# Why does Wilson's GF method work when the B matrix has no inverse?

## Question

For a nonlinear molecule with $N$ nuclei, the $3N-6$ internal coordinates are tied to the $3N$ Cartesian displacements by $S=Bx$. The matrix $B$ is rectangular, so I cannot just invert it and substitute into the kinetic energy. How does one arrive at $\det(GF-\lambda I)=0$ with $G=BM^{-1}B^T$?

The product $GF$ need not be symmetric. Why are its roots real, how are its eigenvectors normalised, and how do I recover the motion of the nuclei from them? I would also like to see how symmetry splits the problem, worked through for the $A_1$ vibrations of CH₃Cl, where four bonds and six angles give ten coordinates for nine vibrations.

## Answer

The masses single out one right inverse of $B$, the one whose displacements contain no overall translation or rotation. We construct it first and obtain the secular equation from it.

### 1. Premises and notation

1. The molecule consists of $N$ classical point nuclei of masses $m_a$, moving in a potential $V$ that is unchanged by translations, rotations, reflections and exchanges of identical nuclei.
2. The potential $V$ is stationary, with value zero, at a nonlinear configuration $\mathbf R_1,\dots,\mathbf R_N$. The displacements $\mathbf x_a$ from it form a column $x$ of length $3N$.
3. The Lagrangian is expanded about this configuration at rest and kept to second order in $x$ and $\dot x$. This is the harmonic approximation.
4. There are $n=3N-6$ internal coordinates $s_j$: smooth functions of the positions, unchanged by translations and rotations, zero at equilibrium, and with linearly independent gradients there.
5. The matrix $F_{jk}=\partial^2V/\partial s_j\partial s_k$ at equilibrium is positive definite.

Write $I$ for a unit matrix and $M$ for the diagonal matrix that lists each mass three times, so that $T=\tfrac{1}{2}\dot x^TM\dot x$. The linear parts of the internal coordinates are

$$S=Bx,\qquad S_j=\sum_a\mathbf b_{ja}\cdot\mathbf x_a ,\tag{1}$$

where $\mathbf b_{ja}$ is the gradient of $s_j$ with respect to the position of nucleus $a$ at equilibrium. By premise 4, the $n\times3N$ matrix $B$ has rank $n$.

### 2. Rigid motions and the potential energy

An infinitesimal rigid motion has the form $\mathbf x_a=\boldsymbol\tau+\boldsymbol\varphi\times\mathbf R_a$. Collect the components of $\boldsymbol\tau$ and $\boldsymbol\varphi$ in a column $q$ of length six and write this as $x=Wq$. A rigid motion that leaves three non-collinear points at rest is zero, so $W$ has rank six. Internal coordinates do not change under rigid motions, hence

$$BW=0.\tag{2}$$

The null space of $B$ has dimension $3N-n=6$, so the columns of $W$ span it. Thus $Bx=0$ implies that $x$ is a rigid motion.

It follows that the $s_j$ and six rigid-body parameters are a coordinate system near equilibrium. By premise 1, $V$ does not depend on those six parameters, and by premise 2 it has no term linear in the $s_j$. Since $s=S+O(x^2)$, replacing $s$ by $S$ in the quadratic term changes $V$ at third order or higher. In the harmonic approximation,

$$V=\tfrac{1}{2}S^TFS=\tfrac{1}{2}x^TB^TFBx.\tag{3}$$

### 3. The kinetic energy and the Eckart conditions

Define the symmetric $n\times n$ matrix

$$G=BM^{-1}B^T,\qquad G_{jk}=\sum_a\frac{\mathbf b_{ja}\cdot\mathbf b_{ka}}{m_a}.\tag{4}$$

For a nonzero column $y$, the independence of the rows of $B$ gives $B^Ty\ne0$, so $y^TGy=\lVert M^{-1/2}B^Ty\rVert^2>0$. Therefore $G$ is positive definite and has an inverse. Now put

$$A=M^{-1}B^TG^{-1}.$$

Equations (2) and (4) give three properties:

$$\begin{aligned}BA&=GG^{-1}=I,\\ W^TMA&=(BW)^TG^{-1}=0,\\ A^TMA&=G^{-1}BM^{-1}B^TG^{-1}=G^{-1}.\end{aligned}\tag{5}$$

Take any displacement $x$, with $S=Bx$. By the first property $B(x-AS)=0$, so $x-AS$ is a rigid motion. Every displacement thus has the unique decomposition

$$x=AS+Wq.\tag{6}$$

Insert it into $T=\tfrac{1}{2}\dot x^TM\dot x$. The second property removes the cross term and the third evaluates the internal term:

$$T=\tfrac{1}{2}\dot S^TG^{-1}\dot S+\tfrac{1}{2}\dot q^T\,W^TMW\,\dot q.\tag{7}$$

The matrix $W^TMW$ is positive definite because $W$ has rank six. The potential (3) does not contain $q$, so Lagrange's equations give $\ddot q=0$, independently of $S$. We may therefore choose the solution $q=0$.

To see what this choice means, multiply (6) by $W^TM$ to get $W^TMx=W^TMWq$. Hence $q=0$ is equivalent to $W^TMx=0$. Written out with $(\boldsymbol\varphi\times\mathbf R_a)\cdot\mathbf x_a=\boldsymbol\varphi\cdot(\mathbf R_a\times\mathbf x_a)$, these six equations are the **Eckart conditions**

$$\sum_am_a\mathbf x_a=0,\qquad\sum_am_a\mathbf R_a\times\mathbf x_a=0.\tag{8}$$

So $x=AS$ is the one displacement that has the prescribed internal coordinates and obeys (8). For such motion the momentum conjugate to $S$ is $p=\partial T/\partial\dot S=G^{-1}\dot S$, and

$$T=\tfrac{1}{2}\dot S^TG^{-1}\dot S=\tfrac{1}{2}p^TGp.\tag{9}$$

For a motion with $\dot q\ne0$, expression (9) is the vibrational part of the kinetic energy, and (7) adds a positive rigid-body part.

### 4. The secular equation

The vibrational Lagrangian is $\tfrac{1}{2}\dot S^TG^{-1}\dot S-\tfrac{1}{2}S^TFS$. Its equations of motion are $G^{-1}\ddot S+FS=0$, or

$$\ddot S=-GFS.$$

Try $S=\ell\cos(\omega t+\delta)$ with a constant column $\ell$. This solves the equations if $GF\ell=\lambda\ell$ with $\lambda=\omega^2$. The condition for a nonzero $\ell$ is **Wilson's secular equation**

$$\boxed{\det(GF-\lambda I)=0.}\tag{10}$$

The wavenumber belonging to a root $\lambda_k$ is $\tilde\nu_k=\sqrt{\lambda_k}/(2\pi c)$, with $c$ the speed of light.

### 5. Real roots and normal coordinates

Being positive definite, $G$ has a symmetric positive definite square root, and

$$GF=G^{1/2}\left(G^{1/2}FG^{1/2}\right)G^{-1/2}.$$

The matrix in parentheses is symmetric and, by premise 5, positive definite. Since $GF$ is similar to it, all $n$ roots of (10) are real and positive. The spectral theorem supplies an orthogonal matrix $O$ with

$$O^TG^{1/2}FG^{1/2}O=\Lambda=\operatorname{diag}(\lambda_1,\dots,\lambda_n),$$

whether or not some roots coincide. Define $L=G^{1/2}O$ and the normal coordinates $Q$ by $S=LQ$. Then

$$LL^T=G,\qquad L^TFL=\Lambda,\qquad GFL=L\,(L^TFL)=L\Lambda.\tag{11}$$

The last equation says that the columns $\ell_k$ of $L$ are eigenvectors of $GF$. The first is equivalent to $L^TG^{-1}L=I$, which fixes their normalisation:

$$\ell_k^TG^{-1}\ell_{k'}=\delta_{kk'}.\tag{12}$$

Substituting $S=LQ$ into (9) and (3) gives

$$T=\tfrac{1}{2}\sum_k\dot Q_k^2,\qquad V=\tfrac{1}{2}\sum_k\lambda_kQ_k^2.$$

These are $n$ independent oscillators, so every harmonic vibration is a superposition of the solutions found in section 4.

### 6. Back to the nuclei

Combining $x=AS$ with $S=LQ$ gives

$$x=XQ,\qquad X=M^{-1}B^TG^{-1}L.\tag{13}$$

By (5), $W^TMX=0$, so this displacement obeys the Eckart conditions for every $Q$. By (5) and (12), $X^TMX=I$. Finally, $BX=L$, and (11) gives $FL=G^{-1}L\Lambda$, so

$$(B^TFB)X=B^TFL=B^TG^{-1}L\Lambda=MX\Lambda.$$

According to (3), $B^TFB$ is the Cartesian Hessian. The columns of $X$ therefore solve the Cartesian vibration problem with the same $\lambda_k$. The six columns of $W$ solve it with $\lambda=0$, which accounts for all $3N$ solutions.

### 7. Symmetry

Let $g$ be an operation of the point group, with the origin at a point that the group leaves fixed. It carries the equilibrium position of nucleus $a$ to that of an identical nucleus $g(a)$. It acts on displacements through the orthogonal matrix $\Gamma$ defined by $(\Gamma x)_{g(a)}=g\,\mathbf x_a$. Identical nuclei have equal masses, so $\Gamma M^{-1}\Gamma^T=M^{-1}$.

The image of a rigid motion is a rigid motion, so $B\Gamma W=0$. Applying $B\Gamma$ to (6) then gives

$$B\Gamma=DB,\qquad D=B\Gamma A.$$

Thus $g$ acts on the internal coordinates as $S\to DS$. Because $B$ has full row rank, the matrices $D$ multiply as the matrices $\Gamma$ do and form a representation of the group. For $G$ we find

$$DGD^T=B\Gamma M^{-1}\Gamma^TB^T=G,$$

while the invariance of $V$ in (3) gives $D^TFD=F$. Rewrite these as $DG=G(D^T)^{-1}$ and $(D^T)^{-1}F=FD$. Then

$$D\,GF=G\,(D^T)^{-1}F=GF\,D,\tag{14}$$

so $GF$ commutes with every operation of the group.

Now suppose that the matrices $D$ are orthogonal, as they are when they permute equivalent bonds and angles. Then $G$ and $F$ each commute with $D$. Suppose also that the irreducible representations of the group can be written with real matrices, as those of $C_{3v}$ can.

An orthogonal change of coordinates leads to **symmetry coordinates** $S_{\gamma j\sigma}$. Here $\gamma$ names an irreducible representation of dimension $d_\gamma$, $j$ counts its occurrences, and $\sigma$ labels its components, with the same representation matrices used for each occurrence. By Schur's lemma,

$$G_{\gamma j\sigma,\,\gamma'j'\sigma'}=\delta_{\gamma\gamma'}\,\delta_{\sigma\sigma'}\,G^{\gamma}_{jj'},$$

and likewise for $F$. The secular determinant factorises:

$$\det(GF-\lambda I)=\prod_\gamma\left[\det\left(G^\gamma F^\gamma-\lambda I\right)\right]^{d_\gamma}.\tag{15}$$

Equations (11) to (13) hold within each block.

### 8. The $A_1$ block of CH₃Cl

Take a model of CH₃Cl with $C_{3v}$ symmetry and assumed tetrahedral angles $\theta$, so that $\cos\theta=-1/3$ and $\sin\theta=2\sqrt2/3$. Put C at the origin and Cl along the unit vector $\mathbf e_z$. The C–H bonds have length $r$ and directions $\mathbf e_1,\mathbf e_2,\mathbf e_3$, with $\sum_i\mathbf e_i=-\mathbf e_z$. The C–Cl bond has length $d$.

**Counting.** For the identity, a threefold rotation and a reflection, the characters of $\Gamma$ are $(3N, 0, 3)$ with $N=5$. Those of the rigid motions are $(6, 0, 0)$. The remainder $(9, 0, 3)$ reduces to $3A_1+3E$, so the $A_1$ block is $3\times3$.

**Bonds and angles.** Let $\mathbf u_a=\mathbf x_a-\mathbf x_{\rm C}$ for an outer nucleus with bond length $r_a$ and direction $\mathbf e_a$. To first order, $\Delta r_a=\mathbf e_a\cdot\mathbf u_a$ and $\Delta\mathbf e_a=[\mathbf u_a-\mathbf e_a(\mathbf e_a\cdot\mathbf u_a)]/r_a$. Varying $\cos\theta_{ab}=\mathbf e_a\cdot\mathbf e_b$ gives

$$\Delta\theta_{ab}=\frac{(\cos\theta\,\mathbf e_a-\mathbf e_b)\cdot\mathbf u_a}{r_a\sin\theta}+\frac{(\cos\theta\,\mathbf e_b-\mathbf e_a)\cdot\mathbf u_b}{r_b\sin\theta}.\tag{16}$$

**The redundant coordinate.** Call the H–C–H angles $\alpha_i$ and the H–C–Cl angles $\beta_i$. The four bond directions satisfy

$$\Big\lVert\sum_a\mathbf e_a\Big\rVert^2=4+2\sum_{a<b}\cos\theta_{ab}.$$

The vector sum vanishes at equilibrium, so the left side is of second order in the displacements. The first-order part of the right side must vanish too:

$$\sum_i\Delta\alpha_i+\sum_i\Delta\beta_i=0.\tag{17}$$

The ten bonds and angles fix all scalar products of the four bond vectors, which span space. A displacement that changes none of the ten is therefore rigid, so nine are independent and (17) is their one linear relation. We discard this totally symmetric combination and keep the nine orthonormal combinations orthogonal to it, which satisfy premise 4. With the angles multiplied by $r$ to make them lengths, the $A_1$ coordinates are

$$S_1=\frac1{\sqrt3}\sum_i\Delta r_i,\qquad S_2=\frac r{\sqrt6}\sum_i(\Delta\alpha_i-\Delta\beta_i),\qquad S_3=\Delta d.$$

By (17), $S_2=-\sqrt{2/3}\;r\sum_i\Delta\beta_i$.

**The rows of $B$.** Define $\mathbf n_i=(\cos\theta\,\mathbf e_i-\mathbf e_z)/\sin\theta$. This is a unit vector perpendicular to $\mathbf e_i$, and $\sum_i\mathbf n_i=-2\sqrt2\,\mathbf e_z$. In the sum of (16) over the three $\beta_i$, the chlorine term drops out because $\sum_i(\cos\theta\,\mathbf e_z-\mathbf e_i)=0$. This leaves $r\sum_i\Delta\beta_i=\sum_i\mathbf n_i\cdot\mathbf u_i$. The vectors $\mathbf b_{ja}$ of (1) are then:

| | H$_i$ | C | Cl |
|---|---|---|---|
| $S_1$ | $\mathbf e_i/\sqrt3$ | $\mathbf e_z/\sqrt3$ | $0$ |
| $S_2$ | $-\sqrt{2/3}\,\mathbf n_i$ | $-4\,\mathbf e_z/\sqrt3$ | $0$ |
| $S_3$ | $0$ | $-\mathbf e_z$ | $\mathbf e_z$ |

From here on $G$, $F$ and $L$ denote the $A_1$ blocks. With $\mu_a=1/m_a$, equation (4) gives

$$G=\begin{pmatrix}\mu_{\rm H}+\frac{1}{3}\mu_{\rm C}&-\frac{4}{3}\mu_{\rm C}&-\frac1{\sqrt3}\mu_{\rm C}\\ -\frac{4}{3}\mu_{\rm C}&2\left(\mu_{\rm H}+\frac{8}{3}\mu_{\rm C}\right)&\frac4{\sqrt3}\mu_{\rm C}\\ -\frac1{\sqrt3}\mu_{\rm C}&\frac4{\sqrt3}\mu_{\rm C}&\mu_{\rm C}+\mu_{\rm Cl}\end{pmatrix},\tag{18}$$

in which neither bond length appears.

**The displacements.** For mode $k$ put $y=G^{-1}\ell_k$. Equation (13) becomes $\mathbf x_a=\mu_aQ_k\sum_jy_j\mathbf b_{ja}$. Per unit $Q_k$, the axial displacements $z$ and the displacement $\rho_{\rm H}$ of each hydrogen away from the axis are

$$\begin{aligned}z_{\rm C}&=\mu_{\rm C}\Big(\frac{y_1-4y_2}{\sqrt3}-y_3\Big),&z_{\rm Cl}&=\mu_{\rm Cl}\,y_3,\\ z_{\rm H}&=\mu_{\rm H}\frac{4y_2-y_1}{3\sqrt3},&\rho_{\rm H}&=\mu_{\rm H}\frac{\sqrt2\,(2y_1+y_2)}{3\sqrt3}.\end{aligned}\tag{19}$$

These satisfy $m_{\rm C}z_{\rm C}+m_{\rm Cl}z_{\rm Cl}+3m_{\rm H}z_{\rm H}=0$ for any $y$. The three radial displacements sum to zero, as do the three azimuthal vectors $\mathbf R_i\times\mathbf x_i$, and C and Cl move along the axis. Both Eckart conditions (8) are thus met.

### 9. Numerical illustration

Take the masses $m_{\rm H}$ = 1.008 amu, $m_{\rm C}$ = 12 amu and $m_{\rm Cl}$ = 34.97 amu. Assume the round force constants $F_{11}$ = 550 N/m, $F_{22}$ = 50 N/m, $F_{33}$ = 350 N/m and $F_{23}$ = −50 N/m, with $F_{12}=F_{13}=0$. This block is positive definite. The results below belong to the model defined by these assumed constants and the tetrahedral angles.

Equation (18) gives

$$G=\begin{pmatrix}1.0198&-0.1111&-0.0481\\ -0.1111&2.4286&0.1925\\ -0.0481&0.1925&0.1119\end{pmatrix}\ \text{amu}^{-1},$$

and multiplication by $F$ gives the unsymmetric matrix

$$GF=\begin{pmatrix}560.91&-3.15&-11.28\\ -61.11&111.81&-54.07\\ -26.46&4.03&29.55\end{pmatrix}\ \text{N m}^{-1}\,\text{amu}^{-1}.$$

The table lists the roots of (10) in descending order, the eigenvectors normalised by (12) with the sign convention $L_{kk}>0$, and the displacements (19). The last seven rows are in amu$^{-1/2}$.

| | $k=1$ | $k=2$ | $k=3$ |
|---|---|---|---|
| $\lambda_k$ (N m⁻¹ amu⁻¹) | 561.89 | 108.70 | 31.67 |
| $\tilde\nu_k$ (cm⁻¹) | 3088 | 1358 | 733 |
| $L_{1k}$ | 1.0098 | 0.0125 | 0.0082 |
| $L_{2k}$ | -0.1310 | 1.5367 | 0.2237 |
| $L_{3k}$ | -0.0512 | 0.0740 | 0.3222 |
| $z_{\rm C}$ | 0.0506 | -0.0874 | -0.2305 |
| $z_{\rm Cl}$ | -0.0006 | -0.0134 | 0.0917 |
| $z_{\rm H}$ | -0.1941 | 0.5017 | -0.1460 |
| $\rho_{\rm H}$ | 0.5318 | 0.2159 | 0.0349 |

In mode 3 the chlorine moves against the carbon and the three hydrogens. The terms $m_{\rm C}z_{\rm C}$, $m_{\rm Cl}z_{\rm Cl}$ and $3m_{\rm H}z_{\rm H}$ are -2.766, 3.208 and -0.441 amu$^{1/2}$, which cancel to within rounding, as (8) requires.

Name each mode after the coordinate with the largest diagonal term $F_{jj}L_{jk}^2$ in $\lambda_k=\ell_k^TF\ell_k$. In all three modes this is the term with $j=k$. The model's $A_1$ vibrations are therefore the symmetric C–H stretch at 3088 cm⁻¹, the symmetric CH₃ deformation at 1358 cm⁻¹ and the C–Cl stretch at 733 cm⁻¹.

The C–H stretch and the deformation fall steeply as the three hydrogens are made heavier, while the C–Cl stretch changes little. The figure shows the three wavenumbers from (10) against $m_{\rm H}$, with $F$, $m_{\rm C}$ = 12 amu and $m_{\rm Cl}$ = 34.97 amu held fixed, together with the estimates $\lambda=G_{jj}F_{jj}$ for each coordinate $S_j$ alone. Dropping the off-diagonal elements of $G$ and $F$ in this way hardly affects the C–H stretch, but puts both lower modes too high.

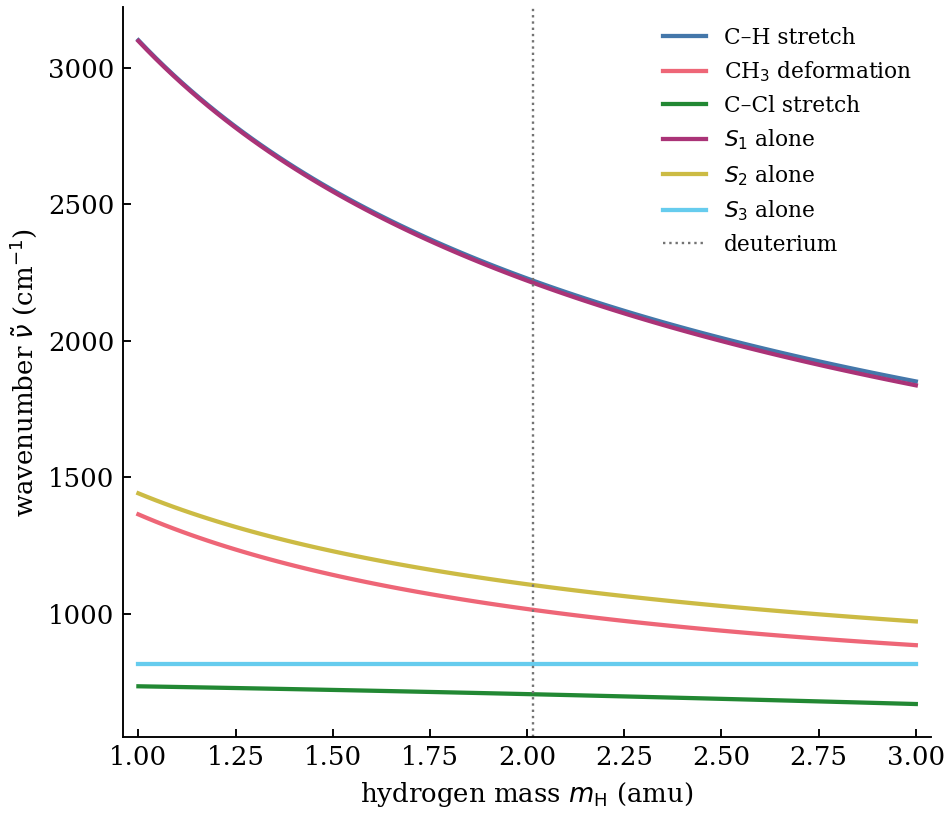

